\section{Dislocation-free cap and residual strain of a linearly graded buffer}

A graded SiGe buffer sets the in-plane lattice on which a strained fin or nanosheet stack is grown. When misfit dislocations are in equilibrium with the elastic strain, the buffer ends in a top zone free of misfit lines. This section finds the thickness of that zone and the strain at its surface, first by a global minimisation of energy and then by a balance of forces on threading arms.

\subsection{Premises and conventions}

The buffer occupies $0\le z\le h$ on a thick, unstrained substrate, and its surface $z=h$ is free. The misfit $f(z)$ is the difference between the relaxed lattice parameter of the alloy at height $z$ and that of the substrate, divided by the latter. It grows linearly,
\begin{equation}
f(z)=gz,\qquad g>0 .
\end{equation}
Strains are small, so linear elasticity applies and products of strains are dropped from the geometry.

Two orthogonal arrays of misfit lines run parallel to the surface, one along $x$ and one along $y$. They are equally populated. Let $n(z)$ be the number of lines of one array, per unit length perpendicular to them, that lie at or below height $z$. Every line has the sense that relieves the misfit, so $n(z)$ never decreases with $z$. Let $b>0$ be the magnitude of the Burgers component that lies in the plane of the layer and perpendicular to the line. A line relieves the material above it, and the relief is averaged over the line spacing. The elastic strain, counted positive in compression, is then
\begin{equation}
\varepsilon(z)=gz-b\,n(z).
\label{eq:strain}
\end{equation}

The in-plane stress is equal in both directions. With compression again positive, its magnitude is
\begin{equation}
\sigma(z)=M\varepsilon(z),
\end{equation}
where $M$ is the biaxial modulus. For a cubic crystal with a free (001) surface, the condition $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-(2C_{12}/C_{11})\varepsilon_{xx}$ when $\varepsilon_{xx}=\varepsilon_{yy}$. Inserting this in $\sigma_{xx}=(C_{11}+C_{12})\varepsilon_{xx}+C_{12}\varepsilon_{zz}$ yields
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:modulus}
\end{equation}
The elastic energy density is $\tfrac12(\sigma_{xx}\varepsilon_{xx}+\sigma_{yy}\varepsilon_{yy})=M\varepsilon^2$.

Each misfit line costs an energy $W$ per unit length, independent of its height and of the other lines. The interaction between lines enters through the averaged strain in Eq.~\eqref{eq:strain}. In the two derivations $M$, $b$, $g$ and $W$ are constants.

The result to be derived, for $h\ge w$, is
\begin{equation}
w=\sqrt{\frac{2W}{Mbg}},\qquad
\varepsilon(h)=gw=\sqrt{\frac{2Wg}{Mb}} ,
\label{eq:result}
\end{equation}
where $w$ is the thickness of the dislocation-free zone.

\subsection{First derivation: global minimum of the energy}

Per unit area of surface, each array contains a line length $n(h)$. The total energy per unit area is therefore
\begin{equation}
E=\int_0^h M\varepsilon(z)^2\,dz+2W\,n(h).
\end{equation}
Let $s=\varepsilon(h)$ denote the surface strain. Equation~\eqref{eq:strain} at $z=h$ gives $n(h)=(gh-s)/b$. Hence
\begin{equation}
E=\frac{2Wgh}{b}+\Phi,\qquad
\Phi=\int_0^h M\varepsilon(z)^2\,dz-\frac{2W}{b}\,s .
\label{eq:phi}
\end{equation}
The first term of $E$ is fixed. The minimisation of $\Phi$ is done in two stages: first over all strain profiles with a given $s$, then over $s$.

\paragraph{Best profile at fixed surface strain.}
Because $n(z)\le n(h)$, Eq.~\eqref{eq:strain} implies
\begin{equation}
\varepsilon(z)\ge gz-b\,n(h)=s-g(h-z).
\label{eq:bound}
\end{equation}
Because $n(h)\ge0$, the surface strain obeys $s\le gh$. Take first $0\le s\le gh$. At each height the smallest value of $\varepsilon^2$ allowed by Eq.~\eqref{eq:bound} is reached by
\begin{equation}
\varepsilon(z)=\max\bigl[0,\;s-g(h-z)\bigr].
\label{eq:profile}
\end{equation}
This profile can be realised. It corresponds to $n(z)=gz/b$ for $z\le h-s/g$ and to constant $n(z)$ above that height, which is a nondecreasing function. Since it minimises the integrand at every height, it minimises the integral.

The strain differs from zero in a top zone of thickness $s/g$. With $u=s-g(h-z)$ as integration variable,
\begin{equation}
\int_{h-s/g}^{h}M\bigl[s-g(h-z)\bigr]^2dz
=\frac{M}{g}\int_0^s u^2\,du=\frac{Ms^3}{3g}.
\end{equation}
The lowest energy at given $s$ is thus
\begin{equation}
\Phi(s)=\frac{Ms^3}{3g}-\frac{2W}{b}\,s,\qquad 0\le s\le gh .
\label{eq:phis}
\end{equation}
A negative $s$ gives $\Phi\ge-2Ws/b>0$ by Eq.~\eqref{eq:phi}. This is higher than $\Phi(0)=0$, so negative values are excluded from the minimum.

\paragraph{Best surface strain.}
The derivatives of Eq.~\eqref{eq:phis} are
\begin{equation}
\Phi'(s)=\frac{Ms^2}{g}-\frac{2W}{b},\qquad
\Phi''(s)=\frac{2Ms}{g}.
\end{equation}
The second derivative is positive for $s>0$. The zero of the first derivative is $s=\sqrt{2Wg/(Mb)}$, and it is the global minimum if it lies within $s\le gh$. The zone thickness is $w=s/g=\sqrt{2W/(Mbg)}$, and the condition $s\le gh$ becomes $h\ge w$. This is Eq.~\eqref{eq:result}. For $h<w$, $\Phi'$ is negative throughout the allowed interval, the minimum lies at $s=gh$, and the buffer contains no misfit lines.

At the minimum, $Ms^2/g=2W/b$ turns Eq.~\eqref{eq:phis} into
\begin{equation}
\Phi_{\min}=-\frac{4W}{3b}\sqrt{\frac{2Wg}{Mb}}=-\frac23Mg^2w^3 .
\label{eq:phimin}
\end{equation}

\paragraph{Comparison with a uniform array.}
A trial state with lines spread evenly through the whole buffer has $\varepsilon=\lambda z$ with $0\le\lambda\le g$. Its energy is $\Phi=M\lambda^2h^3/3-2W\lambda h/b$, with a minimum at $\lambda=3W/(Mbh^2)=3gw^2/(2h^2)$. The requirement $\lambda\le g$ means $h\ge w\sqrt{3/2}$. The minimum is
\begin{equation}
\Phi_{\rm uni}=-\frac{3W^2}{Mb^2h}=-\frac{3Mg^2w^4}{4h},\qquad
\frac{\Phi_{\rm uni}}{\Phi_{\min}}=\frac{9w}{8h}.
\label{eq:trial}
\end{equation}
For $h\ge w\sqrt{3/2}$ the ratio is below one, so the uniform array lowers the energy less than the profile with a free top zone.

\subsection{Second derivation: forces on threading arms}

This derivation uses no total energy. It follows the force on a single dislocation whose misfit segment lies at height $z$ along $y$ and whose threading arm connects the end of that segment to the surface. When the arm advances by $\delta\ell$ along $y$, the misfit segment grows by $\delta\ell$.

\paragraph{Driving force.}
The arm sweeps a strip of its slip plane. Let the unit normal of the plane be $(n_x,0,n_z)$ with $n_x\neq0$. The part of the strip between heights $z'$ and $z'+dz'$ has area $dA=dz'\,\delta\ell/|n_x|$. The traction on it has the single component $\sigma n_x$ along $x$, because $\sigma_{zz}$ and the shear stresses vanish. The slip brings the two sides of the plane closer along $x$ by $b$, so the compressive stress does the positive work
\begin{equation}
\sigma(z')\,|n_x|\,b\,dA=b\,\sigma(z')\,dz'\,\delta\ell .
\end{equation}
The inclination of the plane has cancelled, and the components of the Burgers vector along $y$ and $z$ do not contribute. Lengthening the misfit segment costs $W\,\delta\ell$. The net force on the arm is
\begin{equation}
F(z)=Mb\int_z^h\varepsilon(z')\,dz'-W .
\label{eq:force}
\end{equation}

\paragraph{Equilibrium conditions.}
If $F>0$, an arm advances and lays down line at height $z$. If $F<0$, it retreats and removes line. Equilibrium therefore requires
\begin{equation}
F(z)=0\ \text{where lines are present},\qquad
F(z)\le0\ \text{where they are absent}.
\label{eq:conditions}
\end{equation}
The strain is bounded, so $F$ is continuous. Without any lines $\varepsilon=gz$ and $F(0)=Mbgh^2/2-W$. This is positive when $h>\sqrt{2W/(Mbg)}$, and such a buffer must contain lines.

\paragraph{Strain at the highest line.}
Let $z_c$ be the greatest height at which lines are present, and let $\varepsilon_c=gz_c-b\,n(z_c)$. Since $F(h)=-W<0$, $z_c$ lies below the surface. Above $z_c$ the number $n$ is constant, so
\begin{equation}
\varepsilon(z)=\varepsilon_c+g(z-z_c),\qquad z_c\le z\le h .
\label{eq:above}
\end{equation}
The value of $\varepsilon_c$ follows by exclusion.

Suppose $\varepsilon_c<0$. Then the strain is negative just above $z_c$. Raising the lower limit of the integral in Eq.~\eqref{eq:force} from $z_c$ removes a negative contribution, so $F$ rises above $F(z_c)=0$ at heights without lines. This violates Eq.~\eqref{eq:conditions}.

Suppose $\varepsilon_c>0$. Then $z_c>0$, since $z_c=0$ would give $\varepsilon_c=-b\,n(0)\le0$. For $z<z_c$ one has $n(z)\le n(z_c)$ and hence $\varepsilon(z)\ge\varepsilon_c-g(z_c-z)$, which is positive just below $z_c$. Lowering the limit of the integral adds a positive contribution, so $F>0$ there. This again violates Eq.~\eqref{eq:conditions}.

Therefore $\varepsilon_c=0$.

\paragraph{Thickness and surface strain.}
With $w=h-z_c$ and $\varepsilon_c=0$, the condition $F(z_c)=0$ reads
\begin{equation}
Mb\int_{h-w}^{h}g\,(z-h+w)\,dz=\frac{Mbg\,w^2}{2}=W .
\end{equation}
Its positive solution is $w=\sqrt{2W/(Mbg)}$, and Eq.~\eqref{eq:above} gives $\varepsilon(h)=gw$. This is Eq.~\eqref{eq:result}.

\paragraph{The dislocated part.}
The same conditions fix the state below $z_c$. Suppose an interval $z_1<z<z_2$ is free of lines while lines are present at both ends. From $F(z_1)=F(z_2)=0$ the integral of $\varepsilon$ over the interval vanishes. As $\varepsilon$ rises there with slope $g$, it is negative just above $z_1$, and $F$ becomes positive in the interval, which is forbidden. Suppose instead that the lowest lines lie at $z_1>0$. Then $\varepsilon=gz$ below them and $F(0)=Mbgz_1^2/2>0$, which is also forbidden. Lines are therefore present at all heights up to $z_c$, where $F=0$. Differentiating Eq.~\eqref{eq:force} gives $\varepsilon=0$ inside this region, and Eq.~\eqref{eq:strain} gives
\begin{equation}
\frac{dn}{dz}=\frac gb
\label{eq:density}
\end{equation}
for the density of lines of each array in a vertical cross-section.

\subsection{What each route assumes}

Both routes assume linear elasticity, a linear misfit profile, a thick unstrained substrate, equal arrays, relief averaged over the line spacing, lines of the relieving sense, and a line energy $W$ independent of height and density.

\begin{itemize}
\item The energy route assumes that the state reached is the one of lowest total energy among all nondecreasing $n(z)$. It needs the quadratic elastic energy and the total line length. It makes no statement about how lines move, and it proves that the minimum is global.
\item The force route assumes that threading arms are available at every height, that they can advance and retreat, and that no friction opposes them. It needs the stress state and the work done in slip. It compares each state with its neighbours alone, and the inequality in Eq.~\eqref{eq:conditions} is what selects the profile.
\end{itemize}

\subsection{A SiGe buffer graded to pure Ge}

Consider a (001) buffer whose Ge content rises from zero by 10 percent over every 1000 nm until it reaches pure Ge, at a thickness of 10000 nm. The misfit is taken as proportional to the Ge content, with an assumed value of 0.04 for pure Ge. This gives $g=$ 40 cm$^{-1}$. The relieving component is assumed to be $b=$ 0.2 nm and the line energy $W=$ 40 eV/nm.

The modulus is needed in the top zone alone. If $M$ depends on height, the profile of Eq.~\eqref{eq:profile} is still the best one at fixed $s$, and the condition $\Phi'(s)=0$ becomes
\begin{equation}
\int_{h-s/g}^{h}M(z)\bigl[s-g(h-z)\bigr]dz=\frac Wb ,
\end{equation}
which contains no modulus from below the zone. The model assigns the stiffness of Ge to this zone. The compiled values $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (R\aa sander 2015) give $M=$ 141 GPa by Eq.~\eqref{eq:modulus}.

Equation~\eqref{eq:result} then yields, for this model buffer,
\begin{itemize}
\item a dislocation-free zone of thickness $w=$ 337 nm, which is thinner than the buffer, as the derivation requires;
\item a compressive surface strain of 0.135 percent and a surface stress of 0.190 GPa;
\item a line density $g/b=$ 2.00 × 10⁹ cm$^{-2}$ for each array below the zone.
\end{itemize}
The ratio in Eq.~\eqref{eq:trial} is 0.0379 for this buffer.

Within the top zone the in-plane lattice is that of the relaxed alloy at its lower edge, because $gz-\varepsilon(z)=g(h-w)$ is constant there. The Ge content at that edge is 96.6 percent. To first order in strain, the surface thus offers a coherent channel layer the lattice parameter of this composition and not that of relaxed Ge.

The product of the two results,
\begin{equation}
w\,\varepsilon(h)=\frac{2W}{Mb},
\end{equation}
does not contain the gradient. At fixed $W$, $M$ and $b$, a grading four times gentler doubles the dislocation-free thickness and halves the surface strain, provided that the buffer remains thicker than the new $w$.

Each fourfold reduction of the gradient stretches the strained top zone to twice its thickness and halves the strain at the surface, while the material below the zone stays free of strain. The curves give the equilibrium strain $\varepsilon$ against the depth $h-z$ for buffers graded to pure Ge, whose Ge content rises by 10 percent over every 250, 1000 or 4000 nm. The values of $W$, $M$, $b$ and the misfit of pure Ge are those of the model buffer.

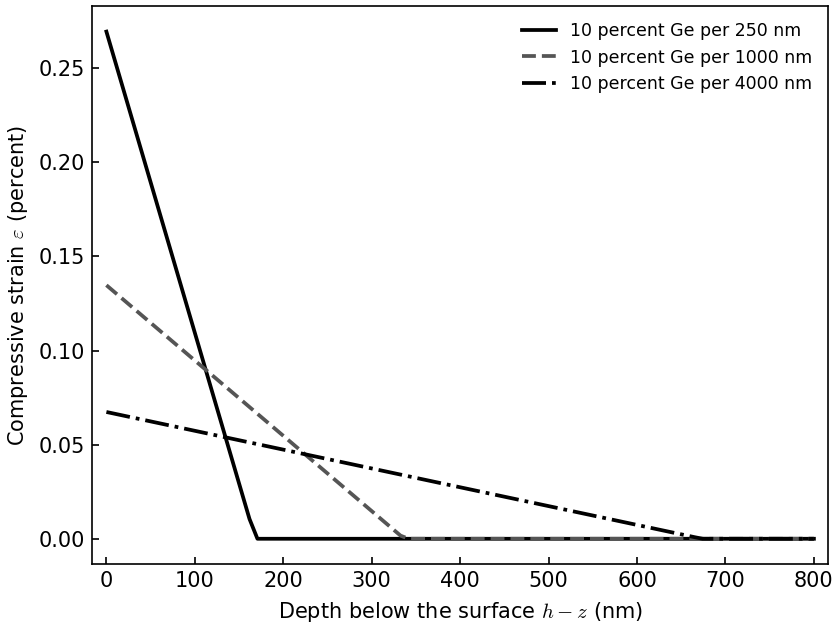

